## Does leak rate divided by exhaust flow give the HCl concentration beside a leaking fitting?

A gas-panel fitting in an etch bay leaks HCl at 0.25 mg/s, and the bay is exhausted at 1.0 m³/s. Dividing the two gives 0.250 mg/m³. Is that the concentration right at the panel? If not, what is the smallest model that shows the difference?

### Answer

No. That quotient is the concentration in the room at large. At the panel you must add a second term, and two well-mixed cells are enough to show it.

**The model.** The near cell N (volume $V_N$) contains the leak, of mass rate $G$. The far cell F (volume $V_F$) is the rest of the bay. Air flows at rate $b$ from N to F and at the same rate back. Clean supply air enters F at rate $Q$, and exhaust leaves F at rate $Q$. HCl is not lost to surfaces or reactions, and the leak's own volume flow is set to zero. With $C$ as mass per volume of air,

$$V_N\dot C_N = G - b(C_N-C_F),$$
$$V_F\dot C_F = b(C_N-C_F) - Q\,C_F .$$

**Steady state.** Set both derivatives to zero. The sum of the equations gives $G=QC_F$, and the first gives $C_N-C_F=G/b$. Hence

$$C_F=\frac GQ,\qquad C_N=\frac GQ+\frac Gb,\qquad \frac{C_N}{C_F}=1+\frac Qb .$$

The last ratio is the local mixing factor. The volumes have dropped out.

**Is this state reached?** Deviations from it decay at the rates

$$\lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4P}\right),\quad S=\frac b{V_N}+\frac{b+Q}{V_F},\quad P=\frac{bQ}{V_NV_F}.$$

Here

$$S^2-4P=\left(\frac b{V_N}-\frac{b+Q}{V_F}\right)^2+\frac{4b^2}{V_NV_F}>0,$$

and $S$ and $P$ are positive, so both rates are real and positive. Every starting condition therefore leads to the steady state.

**Numbers.** Take an assumed exchange flow $b$ = 0.1 m³/s and assumed volumes $V_N$ = 1.0 m³ and $V_F$ = 100 m³.

| Case | $C_F$ (mg/m³) | $C_N$ (mg/m³) | $C_N/C_F$ |
|---|---|---|---|
| As stated | 0.250 | 2.75 | 11 |
| $Q$ doubled | 0.125 | 2.625 | 21 |
| $b$ doubled | 0.250 | 1.50 | 6 |

In the first case the slower decay time is $1/\lambda_-$ = 101 s.

Doubling $Q$ at fixed $b$ lowers $C_N$ by $G/(2Q)$, while doubling $b$ at fixed $Q$ lowers it by $G/(2b)$. Since $b<Q$ here, the second change helps more at the panel, though it leaves $C_F$ unchanged.

The steady-state solution for $C_N$ and $C_F$ is plotted against the exchange flow $b$, with $G$ = 0.25 mg/s and $Q$ = 1.0 m³/s held fixed. For $b$ well below $Q$ the near-cell concentration lies far above the quotient $G/Q$ and falls almost as $1/b$. At $b=Q$ it is still twice $G/Q$, and only for $b$ well above $Q$ do the two curves come together.

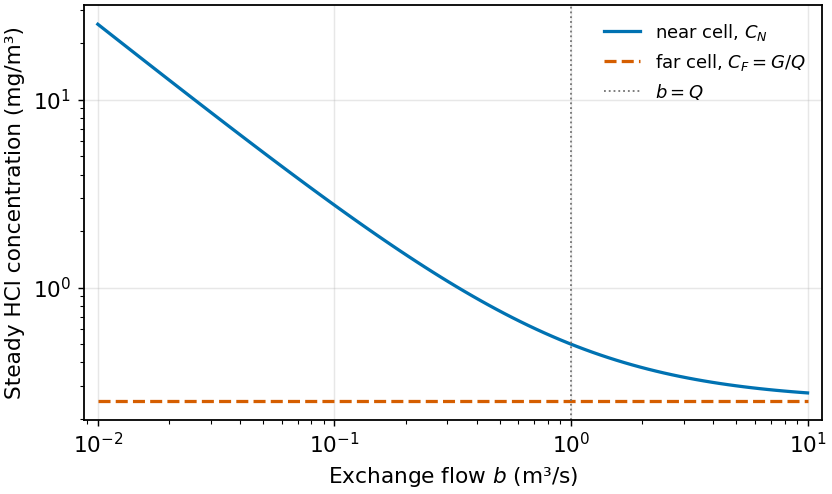

**Comparison with a general room.** Keep the near cell well mixed, but let the concentration vary through the rest of the bay. Let $C_{\rm ret}$ be the flow-averaged concentration of air entering the near cell, and $C_{\rm ex}$ that of the exhaust. Steady mass balances over the whole bay and over the near cell give

$$C_{\rm ex}=\frac GQ,\qquad C_N=C_{\rm ret}+\frac Gb,\qquad \frac{C_N}{C_{\rm ex}}=\frac{C_{\rm ret}}{C_{\rm ex}}+\frac Qb .$$

A well-mixed far cell has $C_{\rm ret}=C_{\rm ex}=C_F$, which turns the last ratio into $1+Q/b$. The two-cell result is thus the general balance with one added premise: the air returning to the panel has the same concentration as the exhaust.